Dual-comb spectroscopy: the false 1/√M law

The attempt worked below is wrong. It predicts that, at fixed total power, the signal-to-noise ratio (SNR) of a dual-comb spectrum falls as 1/√M with the number M of teeth. The frequency mapping and the noise calculation that precede it are sound.

Frequency mapping and noise

Two combs reach a square-law detector in the same spatial mode and polarisation. Each delivers a total power P, shared equally among M teeth at

νₙ = ν₀ + n fᵣ and ν′ₙ = ν₀ + Δfᵣ/2 + n(fᵣ + Δfᵣ), n = 0, …, M − 1,

where Δfᵣ > 0 and the offset Δfᵣ/2 is our choice. Tooth n of the second comb beats with tooth m of the first at

|ν′ₙ − νₘ| = |fₙ + (n − m)fᵣ|, with fₙ = (n + 1/2)Δfᵣ. (1)

The pairs with m = n map an optical step fᵣ onto a radio-frequency step Δfᵣ, a compression by fᵣ/Δfᵣ. Their pattern recurs, with reversed sign, after 1/Δfᵣ, the duration of one interferogram.

A low-pass filter keeps frequencies below fᵣ/2. If fₙ exceeded fᵣ/2, the neighbouring beat at fᵣ − fₙ would enter this band as an alias. Allotting each beat a slot of width Δfᵣ, we therefore require MΔfᵣ ≤ fᵣ/2, which limits the optical bandwidth Δν = M fᵣ to

Δν ≤ fᵣ²/(2Δfᵣ). (2)

Beats within one comb lie at or above fᵣ and are rejected too. The filtered signal, expressed as optical power, is

s(t) = 2P + A Σₙ cos(2πfₙt + φₙ), (3)

with the amplitude A still to be found.

Let the combs be mutually coherent, so that the phases φₙ are constant and known over a record of length T, a whole multiple of 1/Δfᵣ. Add zero-mean white noise w(t), independent of P and M, with ⟨w(t)w(t′)⟩ = (NEP²/2)δ(t − t′). The noise-equivalent power NEP is thus the square root of the one-sided spectral density. The cosines in (3) are orthogonal over T, so the estimate

Â = (2/T) ∫₀ᵀ [s(t) − 2P + w(t)] cos(2πfₙt + φₙ) dt

has mean A and variance σ² = (4/T²)(NEP²/2)(T/2) = NEP²/T. The SNR per tooth is

SNR = A/σ = A√T/NEP. (4)

The wrong attempt

Step 1. Two single-frequency waves of power P beat with amplitude 2P, so their interference term has mean square 2P².

Step 2. Dividing each wave into M teeth at fixed total power leaves this mean square unchanged.

Step 3. The M beats in (3) share it: MA²/2 = 2P², so A = 2P/√M.

Step 4. Equation (4) then gives

SNR(wrong) = 2P√T/(√M NEP).

The symptom

The filter passes just those terms in which a tooth multiplies itself or its partner of equal index. Hence s(t) is the sum of the powers of M two-tooth waves and cannot be negative. The attempt placed no condition on the phases, so set every φₙ = π. With the amplitude of Step 3, equation (3) gives

s(0) = 2P − MA = 2P(1 − √M),

a negative power for every M > 1.

The faulty line

Step 3 is at fault. Normalise each field so that its squared modulus is its power; a tooth then has amplitude √(P/M). Each of the M² pairs (n, m) produces a beat of amplitude 2P/M, and under condition (2) their frequencies (1) are all distinct. The long-time mean square of the whole interference term is

M² × (1/2)(2P/M)² = 2P²,

which confirms Step 2. But this total is shared among M² beats, of which M pass the filter. Step 3 credits them with the share of the M(M − 1) beats above fᵣ/2.

The mended derivation

Pair n contributes the power

|√(P/M) + √(P/M) exp[i(2πfₙt + φₙ)]|² = (2P/M)[1 + cos(2πfₙt + φₙ)].

Summing over n reproduces (3) with A = 2P/M. The mean square of the beats in the band is 2P²/M, and the phase choice φₙ = π now gives s(0) = 0. From (4),

SNR = 2P√T/(M NEP). (5)

The figure of merit, independent of tooth number and record length, is

SNR × M/√T = 2P/NEP. (6)

These results hold for equal teeth, white additive noise, mutual coherence over T and condition (2). At fixed P, NEP and fᵣ, doubling the bandwidth halves the SNR, and recovering it takes four times the record length. The attempt overstates the SNR by √M and understates the time needed for a given SNR by M.

Size of the error

Take two model quantum cascade laser combs near 8 μm, with fᵣ = 10 GHz and a time resolution T = 1 μs. Assume M = 200, Δfᵣ = 5 MHz, P = 1 mW and NEP = 4.0 × 10⁻¹¹ W/√Hz; the results are those of this model.

The bandwidth is 2 THz about a centre frequency of 37.5 THz, within the aliasing limit of 10 THz. Compression by 2000 maps it onto 1 GHz. One interferogram lasts 200 ns, so a record contains 5 of them.

The attempt promises an SNR of 3540, while allowing s(0) = −26.3 mW. Equation (5) gives 250, smaller by a factor of 14.1, and the figure of merit (6) is 5.00 × 10⁷ √Hz.

The SNR per tooth is plotted against M on logarithmic axes, at fixed P = 1 mW, T = 1 μs and NEP = 4.0 × 10⁻¹¹ W/√Hz, up to M = 1000, the most that condition (2) allows for these combs. The attempt and equation (5) agree only for a single tooth, and then fall with slopes −1/2 and −1 respectively. The gap between them widens as √M, reaching the factor of 14.1 at the marked M = 200.

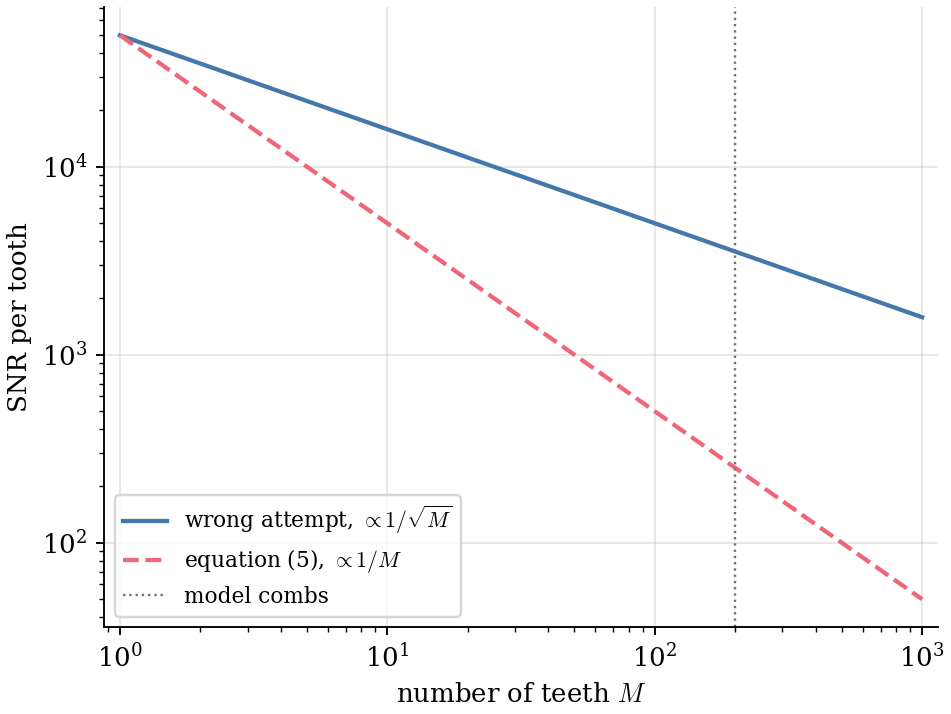

Now let a sample in the path of one comb multiply the power of one tooth by exp(−a), with an assumed absorbance a = 0.003. The beat amplitude falls by the fraction 1 − exp(−a/2). The attempt predicts a dip of 5.3σ in a single record; the correct dip is 0.37σ, below the noise. Reaching the promised SNR takes 200 μs, with mutual coherence throughout, in place of the intended 1 μs.